# Fisher–Hartwig asymptotics of Toeplitz determinants

A root or a jump in the symbol of a Toeplitz matrix multiplies the exponential size dependence of its determinant by a power of the size. We derive the power and its prefactor for one singularity from a closed formula, and then combine several singularities by means of two limit theorems stated below. The results give the particle-number variance of free fermions and the spin correlation of a critical Ising chain.

## 1. Conventions and premises

### Symbols and determinants

Let $f(\theta)$ be an integrable, $2\pi$-periodic complex function, called the symbol. Its Fourier coefficients and its Toeplitz determinants are

$$f_k=\frac1{2\pi}\int_0^{2\pi}f(\theta)e^{-ik\theta}d\theta,\qquad D_N[f]=\det T_N,\qquad (T_N)_{jk}=f_{j-k},\tag{1}$$

with $j,k=0,\dots,N-1$ and $D_0=1$. The notation $x_N\sim y_N$ means that $x_N/y_N\to1$ as $N\to\infty$ with all other parameters fixed. We write $z=e^{i\theta}$, and $\gamma$ is Euler's constant.

The elementary singular symbol is

$$\varphi_{a,b}(\theta)=\left(2\sin\frac\theta2\right)^{2a}e^{ib(\theta-\pi)},\qquad 0<\theta<2\pi,\tag{2}$$

continued periodically. Near $\theta=0$ the first factor behaves as $|\theta|^{2a}$. This is the **root singularity**, and it is integrable for $\operatorname{Re}a>-1/2$. The second factor is multiplied by $e^{-2\pi ib}$ when $\theta$ increases through zero. This is the **jump**.

Put $p=a+b$ and $q=a-b$. Since $1-z^{\pm1}=2\sin(\theta/2)\,e^{\pm i(\theta-\pi)/2}$, we have, with principal branches,

$$\varphi_{a,b}=(1-z)^p(1-z^{-1})^q,\qquad \ln\varphi_{a,b}=-\sum_{k\ge1}\frac{pz^k+qz^{-k}}k.\tag{3}$$

A Fisher–Hartwig symbol is a product of $R$ such factors and a smooth factor without zeros:

$$f(\theta)=e^{V(\theta)}\prod_{j=1}^R\varphi_{a_j,b_j}(\theta-\theta_j),\qquad V(\theta)=\sum_{k=-\infty}^\infty l_ke^{ik\theta}.\tag{4}$$

We assume $0\le\theta_1<\dots<\theta_R<2\pi$, and that $V$ is analytic in $z$ in an annulus containing the unit circle. By $\ln f$ we mean $V$ plus the shifted series (3). Those series have no constant term, so $l_0$ is the mean of $\ln f$ over the circle.

### The Barnes function

The Barnes function is the entire function

$$G(1+x)=(2\pi)^{x/2}e^{-[x+(1+\gamma)x^2]/2}\prod_{k\ge1}\left(1+\frac xk\right)^ke^{-x+x^2/(2k)}.\tag{5}$$

It obeys $G(1)=1$ and $G(1+x)=\Gamma(x)G(x)$, and $G(1+x)$ vanishes at the negative integers $x$. Its logarithm $g(x)=\ln G(1+x)$ has the Stirling-type expansion

$$g(x)=\frac{x^2}2\ln x-\frac{3x^2}4+\frac x2\ln2\pi-\frac1{12}\ln x+\zeta'(-1)+O(x^{-2}),\tag{6}$$

where $\zeta$ is the Riemann zeta function. The expansion holds uniformly in a sector about the positive real axis, so it may be differentiated term by term.

### Two limit theorems

We take the following theorems as premises. They are used for products of factors in Section 5 and for the smooth symbol in Section 7.

**Strong Szegő theorem.** For $V$ as above,

$$D_N[e^V]\sim\exp\Big(Nl_0+\sum_{k\ge1}k\,l_kl_{-k}\Big).\tag{7}$$

**Separation theorem** (Basor; Böttcher and Silbermann). Let $u$ and $w$ be symbols of the form (4) with no singular point in common, and let all their exponents satisfy $|\operatorname{Re}a_j|<1/2$ and $|\operatorname{Re}b_j|<1/2$. Then

$$\lim_{N\to\infty}\frac{D_N[uw]}{D_N[u]D_N[w]}=e^{S(u,w)},\qquad S(u,w)=\sum_{k\ge1}k\big[(\ln u)_k(\ln w)_{-k}+(\ln u)_{-k}(\ln w)_k\big].\tag{8}$$

The sum is an Abel sum: its $k$th term is multiplied by $\rho^k$, and $\rho$ tends to one from below.

## 2. Fourier coefficients of one singularity

Sections 2 to 4 treat $\varphi_{a,b}$ alone, with $\operatorname{Re}a>-1/2$ and any complex $b$. Substituting $\theta=\pi+2t$ in (1) gives

$$\varphi_k=\frac{(-1)^k}\pi\int_{-\pi/2}^{\pi/2}(2\cos t)^{2a}e^{2i(b-k)t}dt.$$

Cauchy's beta integral, valid for $\operatorname{Re}a>-1/2$, is

$$\frac1\pi\int_{-\pi/2}^{\pi/2}(2\cos t)^{2a}e^{2ist}dt=\frac{\Gamma(1+2a)}{\Gamma(1+a+s)\Gamma(1+a-s)}.$$

With $s=b-k$ it yields

$$\varphi_k(p,q)=\frac{(-1)^k\,\Gamma(1+p+q)}{\Gamma(1+p-k)\,\Gamma(1+q+k)}.\tag{9}$$

A shift of the index is therefore equivalent to a shift of the parameters at fixed $p+q$:

$$\varphi_{k\pm1}(p,q)=-\varphi_k(p\mp1,\,q\pm1).$$

## 3. The determinant in closed form

Write $D_N(p,q)$ for $D_N[\varphi_{a,b}]$. A square matrix of size $N+1$ has four corner minors of size $N$, each obtained by deleting the first or last row and the first or last column. The Desnanot–Jacobi identity states that the product of the two diagonal corner minors, minus the product of the two off-diagonal ones, equals the full determinant times the central minor of size $N-1$.

For a Toeplitz matrix both diagonal corner minors equal $D_N$, and the central minor is $D_{N-1}$. The off-diagonal corner minors have the entries $\varphi_{j-k+1}$ and $\varphi_{j-k-1}$. By the shift rule they equal $(-1)^ND_N(p\mp1,q\pm1)$, and the two signs cancel in the product. Hence, for $N\ge1$,

$$D_{N+1}(p,q)\,D_{N-1}(p,q)=D_N(p,q)^2-D_N(p-1,q+1)\,D_N(p+1,q-1).\tag{10}$$

We show that this recurrence is solved by

$$P_N(p,q)=\prod_{m=0}^{N-1}\frac{\Gamma(m+1)\,\Gamma(m+1+p+q)}{\Gamma(m+1+p)\,\Gamma(m+1+q)}.\tag{11}$$

Suppose first that neither $p$ nor $q$ is an integer, so that no factor vanishes. The starting values are right, because $P_0=1$ and $P_1=\varphi_0$. The ratio of two successive factors in (11) follows from $\Gamma(x+1)=x\Gamma(x)$:

$$\frac{P_{N+1}P_{N-1}}{P_N^2}=\frac{N(N+p+q)}{(N+p)(N+q)}.$$

The parameter shifts leave the numerators in (11) unchanged, and the denominators give a telescoping product:

$$\frac{P_N(p-1,q+1)\,P_N(p+1,q-1)}{P_N(p,q)^2}=\prod_{m=0}^{N-1}\frac{(m+p)(m+q)}{(m+1+p)(m+1+q)}=\frac{pq}{(N+p)(N+q)}.$$

These two ratios add up to one, since $N(N+p+q)+pq=(N+p)(N+q)$. That is the recurrence (10) divided by $P_N^2$. The recurrence fixes each determinant from those of the two preceding sizes, and the shifted parameters are again non-integers. Induction on $N$ therefore gives $D_N=P_N$. Both sides are continuous in $p$ and $q$, which extends the equality to integer values.

The functional equation of $G$ gives $\prod_{m=0}^{N-1}\Gamma(m+1+x)=G(N+1+x)/G(1+x)$. If neither $p$ nor $q$ is a negative integer, we may apply this to each of the four gamma functions in (11):

$$D_N(p,q)=E_{a,b}\,\frac{G(N+1)\,G(N+1+p+q)}{G(N+1+p)\,G(N+1+q)},\qquad E_{a,b}=\frac{G(1+a+b)\,G(1+a-b)}{G(1+2a)}.\tag{12}$$

## 4. The power law

The logarithm of the $N$-dependent factor in (12) is a mixed second difference of $g$. We write it as an integral along straight segments:

$$g(N+p+q)-g(N+p)-g(N+q)+g(N)=\int_0^p ds\int_0^q dt\;g''(N+s+t).$$

Differentiating (6) twice gives $g''(x)=\ln x+1/(12x^2)+O(x^{-4})$. With $y=s+t$, the integrand is

$$g''(N+y)=\ln N+\frac yN+\frac{1-6y^2}{12N^2}+O(N^{-3}).$$

The integral of $1$ is $pq=a^2-b^2$. The integral of $y$ is $pq(p+q)/2=pq\,a$. The integral of $y^2$ is $pq\,[(p^2+q^2)/3+pq/2]=pq\,(7a^2+b^2)/6$. Collecting the terms, we find

$$\ln\frac{D_N[\varphi_{a,b}]}{E_{a,b}}=(a^2-b^2)\left[\ln N+\frac aN+\frac{1-7a^2-b^2}{12N^2}+O(N^{-3})\right].\tag{13}$$

Thus $D_N[\varphi_{a,b}]\sim E_{a,b}N^{a^2-b^2}$. The premises were $\operatorname{Re}a>-1/2$ and that $a\pm b$ are not negative integers. For real parameters a root contributes a growing power and a jump contributes a decaying one. For a pure jump, $a=0$, the correction of order $1/N$ vanishes.

The constant of a pure jump is $E_{0,b}=G(1+b)G(1-b)$. When we multiply the products (5) for $x=b$ and $x=-b$, the exponentials that are odd in $b$ cancel:

$$E_{0,b}=e^{-(1+\gamma)b^2}\prod_{k\ge1}\left(1-\frac{b^2}{k^2}\right)^ke^{b^2/k}.$$

For $|b|<1$ we expand the logarithm of each factor and sum over $k$, which gives

$$\ln E_{0,b}=-(1+\gamma)b^2-\sum_{n\ge2}\frac{\zeta(2n-1)}n\,b^{2n}.\tag{14}$$

## 5. Several singularities and a smooth factor

Let $z_j=e^{i\theta_j}$, and let $\varphi^{(j)}$ be the $j$th singular factor in (4). Moving a singularity from zero to $\theta_j$ multiplies its $k$th Fourier coefficient by $z_j^{-k}$. This conjugates the Toeplitz matrix by a diagonal unitary matrix and leaves the determinant unchanged, so (13) applies to each $\varphi^{(j)}$.

Now impose the conditions of the separation theorem and split off one factor of (4) at a time. The exponent $S$ is bilinear in the two logarithms. Therefore $D_N[f]$ is asymptotic to the product of the determinants of the separate factors, times one constant $e^S$ for each pair of factors. To evaluate these constants we read from (3), for $k\ge1$,

$$(\ln\varphi^{(j)})_k=-\frac{p_jz_j^{-k}}k,\qquad(\ln\varphi^{(j)})_{-k}=-\frac{q_jz_j^k}k.$$

**The smooth factor and one singularity.** Define $V_\pm(z)=\sum_{k\ge1}l_{\pm k}z^{\pm k}$. The weight $k$ in (8) cancels the $1/k$ of the coefficients, leaving

$$S(e^V,\varphi^{(j)})=-q_jV_+(z_j)-p_jV_-(z_j).$$

**Two singularities.** For $j<m$ put $\delta_{jm}=\theta_m-\theta_j$, which lies between $0$ and $2\pi$. The sum (8) consists of two logarithmic series:

$$S(\varphi^{(j)},\varphi^{(m)})=-p_jq_m\ln(1-e^{i\delta_{jm}})-q_jp_m\ln(1-e^{-i\delta_{jm}}).$$

The two logarithms are $\ln|z_j-z_m|\pm i(\delta_{jm}-\pi)/2$. The sum and the difference of their coefficients follow from

$$p_jq_m+q_jp_m=2(a_ja_m-b_jb_m),\qquad p_jq_m-q_jp_m=2(a_mb_j-a_jb_m).$$

Multiplying (7), the $R$ power laws (13) and all the pair constants gives the **Fisher–Hartwig formula**

$$\boxed{D_N[f]\sim E\,e^{Nl_0}\,N^{\sum_j(a_j^2-b_j^2)}}\tag{15}$$

with

$$\begin{aligned}E={}&\exp\Big(\sum_{k\ge1}k\,l_kl_{-k}\Big)\prod_{j=1}^R\frac{G(1+a_j+b_j)\,G(1+a_j-b_j)}{G(1+2a_j)}\\&\times\prod_{j=1}^Re^{-(a_j-b_j)V_+(z_j)-(a_j+b_j)V_-(z_j)}\\&\times\prod_{j<m}|z_j-z_m|^{2(b_jb_m-a_ja_m)}\,e^{i(\delta_{jm}-\pi)(a_jb_m-a_mb_j)}.\end{aligned}\tag{16}$$

The premises are an analytic $V$, distinct singular points held fixed as $N$ grows, $|\operatorname{Re}a_j|<1/2$ and $|\operatorname{Re}b_j|<1/2$. In this range no Barnes factor vanishes. The exponential rate is set by the mean of $\ln f$, and the power by the local exponents. The positions of the singularities and the remaining coefficients of $V$ enter through $E$.

The bound on $b_j$ also selects the representation of the symbol. By (2), raising $b_j$ by one multiplies the symbol by $-z/z_j$. Raising one jump parameter and lowering another therefore reproduces the same symbol up to a constant, which can be absorbed in $l_0$, while $\sum_jb_j^2$ can change. Formula (15) is to be used with the representation that satisfies the bound.

## 6. Number fluctuations of free fermions

Take spinless fermions on an infinite chain with unit lattice spacing. Let the plane waves with wave number between $-k_F$ and $k_F$ be filled and the others empty, with $0<k_F<\pi$. With annihilation operators $c_j$, the one-particle correlation matrix is

$$\langle c_j^\dagger c_k\rangle=K_{j-k},\qquad K_r=\frac{\sin k_Fr}{\pi r},\qquad K_0=\nu=\frac{k_F}\pi.$$

Let $Q=\sum_{j=0}^{N-1}n_j$, with $n_j=c_j^\dagger c_j$, count the particles on $N$ adjacent sites. Each $n_j$ has the eigenvalues zero and one, so $e^{i\lambda Q}=\prod_j[1+(e^{i\lambda}-1)n_j]$ for real $\lambda$. By Wick's theorem the expectation of a product of distinct $n_j$ is the corresponding principal minor of the $N\times N$ matrix $K$. The weighted sum of all principal minors is a determinant:

$$\chi(\lambda)=\langle e^{i\lambda Q}\rangle=\det\big[1+(e^{i\lambda}-1)K\big].$$

This is a Toeplitz determinant whose symbol equals $e^{i\lambda}$ on the filled arc and $1$ on the empty arc. As $\theta$ increases, the symbol jumps by the factor $e^{-i\lambda}$ at $\theta_1=k_F$ and by $e^{i\lambda}$ at $\theta_2=2\pi-k_F$. Hence

$$a_1=a_2=0,\qquad b_1=-b_2=\frac\lambda{2\pi}.$$

On the empty arc the product of the two factors (2) is $e^{ib_1(\theta_2-\theta_1-2\pi)}=e^{-i\lambda\nu}$. The symbol equals one there, so $V$ is the constant $l_0=i\lambda\nu$. The distance between the singular points is $|z_1-z_2|=2\sin k_F$. For $|\lambda|<\pi$ the premises of (15) hold, and

$$\chi(\lambda)\sim e^{i\lambda\nu N}\,(2N\sin k_F)^{-\lambda^2/(2\pi^2)}\left[G\Big(1+\frac\lambda{2\pi}\Big)G\Big(1-\frac\lambda{2\pi}\Big)\right]^2.\tag{17}$$

The cumulant expansion is $\ln\chi=i\lambda\langle Q\rangle-\tfrac12\lambda^2\operatorname{Var}Q+\dots$. By (14), the Barnes factors contribute $-(1+\gamma)\lambda^2/(2\pi^2)$ at second order. Comparing coefficients gives $\langle Q\rangle=\nu N$ and

$$\boxed{\operatorname{Var}Q=\frac{\ln(2N\sin k_F)+\gamma+1}{\pi^2}+o(1)}\tag{18}$$

Comparing coefficients exchanges the limit of large $N$ with derivatives in $\lambda$, so we confirm (18) by direct summation. Expanding the determinant to second order at finite $N$ gives

$$\operatorname{Var}Q=\operatorname{tr}(K-K^2)=N(\nu-\nu^2)-2\sum_{r=1}^{N-1}(N-r)K_r^2.$$

Parseval's theorem for the filled arc states that $\nu-\nu^2=2\sum_{r\ge1}K_r^2$. Inserting this and using $2\sin^2x=1-\cos2x$, we obtain

$$\pi^2\operatorname{Var}Q=\sum_{r=1}^{N-1}\frac{1-\cos2k_Fr}r+N\sum_{r\ge N}\frac{1-\cos2k_Fr}{r^2}.$$

In the first sum the harmonic part is $\ln N+\gamma+o(1)$, and the cosine part converges to $\ln(2\sin k_F)$. In the second term $N\sum_{r\ge N}r^{-2}$ tends to one. The remaining cosine tail is $O(N^{-2})$ by summation by parts, so it vanishes in the limit even after multiplication by $N$. These contributions add up to (18).

The variance $\operatorname{Var}Q$ is plotted against $N$ on a logarithmic axis for the fillings $\nu=1/2$ and $\nu=1/20$, with points for the exact finite sum and lines for (18). Both lines have the slope $1/\pi^2$ in $\ln N$, and the filling only shifts them vertically. At half filling the points lie close to the line from $N=2$ on, while the dilute chain needs a longer interval to settle onto its line.

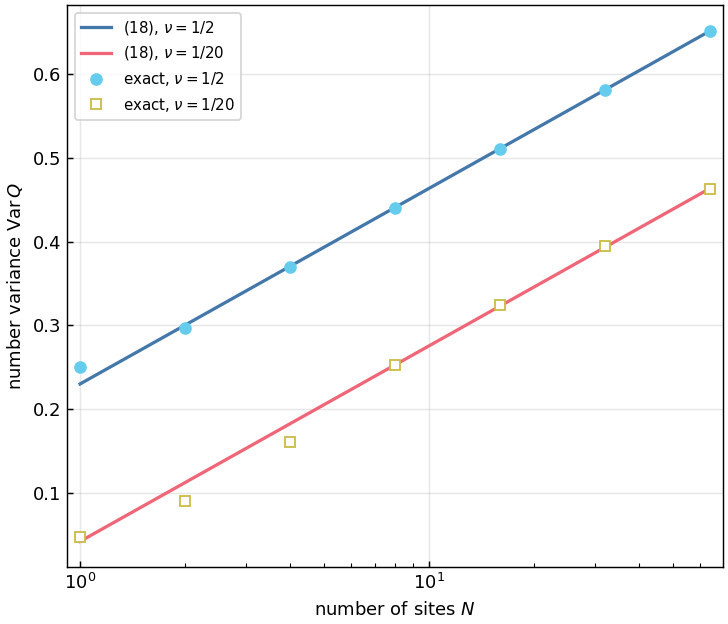

## 7. The Ising chain in a transverse field

### Reduction to a Toeplitz determinant

Take the model Hamiltonian

$$H=-J\sum_j\sigma_j^x\sigma_{j+1}^x-h\sum_j\sigma_j^z,\qquad J>0,\quad h>0,\tag{19}$$

where the $\sigma$ are Pauli matrices and $J$ and $h$ are energies. We seek the ground-state correlation $C(N)=\langle\sigma_0^x\sigma_N^x\rangle$. The chain is open, and both ends are sent to infinity before $N$ is made large.

The Jordan–Wigner operators

$$A_j=\Big(\prod_{m<j}\sigma_m^z\Big)\sigma_j^x,\qquad B_j=\Big(\prod_{m<j}\sigma_m^z\Big)\sigma_j^y$$

are Hermitian, square to one and anticommute with one another. The Pauli algebra gives $\sigma_j^z=iB_jA_j$ and $\sigma_j^x\sigma_{j+1}^x=-iB_jA_{j+1}$. Hence

$$H=i\sum_{j,k}B_jM_{jk}A_k,\qquad M_{j,j+1}=J,\quad M_{jj}=-h,$$

with all other entries of $M$ zero.

Write the singular value decomposition as $M=U\Lambda W^{\mathsf T}$, with real orthogonal $U$ and $W$. In a finite chain all singular values $\Lambda_n$ are positive, because $M$ is triangular with a nonzero diagonal. The combinations $B'_n=\sum_jU_{jn}B_j$ and $A'_n=\sum_kW_{kn}A_k$ obey the same algebra as the original operators, and $H=\sum_n\Lambda_n\,iB'_nA'_n$.

The operators $iB'_nA'_n$ commute and have the eigenvalues $\pm1$. In the ground state each equals $-1$, and reversing one costs the energy $2\Lambda_n$. A product of two operators from different modes reverses both modes and has zero expectation. Transforming back gives

$$\langle-iB_jA_k\rangle=(UW^{\mathsf T})_{jk}=\big[M(M^{\mathsf T}M)^{-1/2}\big]_{jk},$$

while $\langle A_jA_k\rangle=\langle B_jB_k\rangle=0$ for $j\ne k$.

In the infinite chain $M$ is a convolution with the symbol $\mu(\theta)=Je^{-i\theta}-h$, so $UW^{\mathsf T}$ has the symbol $\mu/|\mu|$. The bulk modes are plane waves with the energies $2|\mu(\theta)|$. The minimum over $\theta$, $2|J-h|$, vanishes at $h=J$, which defines the critical point.

Since $(\sigma_j^x)^2=1$, the product $\sigma_0^x\sigma_N^x$ equals the product of the $N$ bond operators $-iB_jA_{j+1}$ between the two sites. In its Wick expansion each nonzero contraction pairs a $B$ with an $A$, and the signed sum over these pairings is the determinant of $\langle-iB_jA_{k+1}\rangle$. The shift from $k$ to $k+1$ multiplies the symbol by $z$. Thus

$$C(N)=D_N[f],\qquad f(\theta)=\frac{J-hz}{|J-hz|}.\tag{20}$$

### The ordered side

For $\kappa=h/J<1$ the symbol is $e^V$ with $V=\tfrac12[\ln(1-\kappa z)-\ln(1-\kappa/z)]$, which is analytic near the unit circle. Its coefficients are $l_0=0$ and $l_{\pm k}=\mp\kappa^k/(2k)$ for $k\ge1$. The Szegő theorem (7) gives

$$\lim_{N\to\infty}C(N)=\exp\Big(-\sum_{k\ge1}\frac{\kappa^{2k}}{4k}\Big)=(1-\kappa^2)^{1/4}.$$

The chain has long-range order, and this order vanishes as $h$ approaches $J$.

### The critical point

At $h=J$ the zero of $J-hz$ lies on the unit circle, and the symbol becomes

$$f=\frac{1-z}{|1-z|}=e^{i(\theta-\pi)/2}=\varphi_{0,1/2}.$$

It has a single jump, with $a=0$ and $b=1/2$. From (9) and the reflection formula $\Gamma(\tfrac12-k)\Gamma(\tfrac12+k)=(-1)^k\pi$, its coefficients are

$$f_k=\frac2{\pi(1-2k)}.\tag{21}$$

Here $p=1/2$ and $q=-1/2$ satisfy the premises of Sections 2 to 4, so (13) applies without the separation theorem:

$$\boxed{C(N)=E_{0,1/2}\,N^{-1/4}\exp\left[-\frac1{64N^2}+O(N^{-3})\right]},\qquad E_{0,1/2}=G(\tfrac12)\,G(\tfrac32).\tag{22}$$

The decay exponent $1/4$ is the square of the jump parameter. The energy $J$ has cancelled from the symbol, so both the exponent and the amplitude are independent of it.

## 8. Numerical illustration: a critical Ising chain

We evaluate the model (19) in its ground state at $h=J$, with an assumed spacing of 0.3 nm between neighbouring spins. The numbers belong to this model chain, and no property of a compound such as CoNb₂O₆ enters them.

Summing (14) at $b=1/2$ gives the amplitude $E_{0,1/2}$ = 0.645002. In the table, $C(N)$ is the determinant of the matrix with the entries (21), computed directly. The deviation from the leading power law is defined as $\Delta_N=\ln[C(N)/(E_{0,1/2}N^{-1/4})]$, and the last column is its leading term according to (22).

| $N$ | $C(N)$ | $E_{0,1/2}N^{-1/4}$ | $\Delta_N$ | $-1/(64N^2)$ |
|---|---|---|---|---|
| 1 | 0.636620 | 0.645002 | −0.0131 | −0.0156 |
| 2 | 0.540380 | 0.542380 | −0.00370 | −0.00391 |
| 4 | 0.455647 | 0.456086 | −9.62 × 10⁻⁴ | −9.77 × 10⁻⁴ |
| 8 | 0.383427 | 0.383521 | −2.43 × 10⁻⁴ | −2.44 × 10⁻⁴ |
| 16 | 0.322482 | 0.322501 | −6.10 × 10⁻⁵ | −6.10 × 10⁻⁵ |

For nearest neighbours the power law exceeds the determinant, $C(1)=2/\pi$, by 1.3 percent. Between $N=8$ and $N=16$ the deviation shrinks by a factor of 3.99, to be compared with the factor 4 of an $N^{-2}$ correction. The slope of $\ln C$ against $\ln N$ between these two sizes is −0.2497, to be compared with the limit $-1/4$.

For two spins 1000 bonds apart, a distance of 300 nm in the model, (22) gives a correlation of 0.115. At large separations the distance must grow by a factor of 16 to halve the correlation.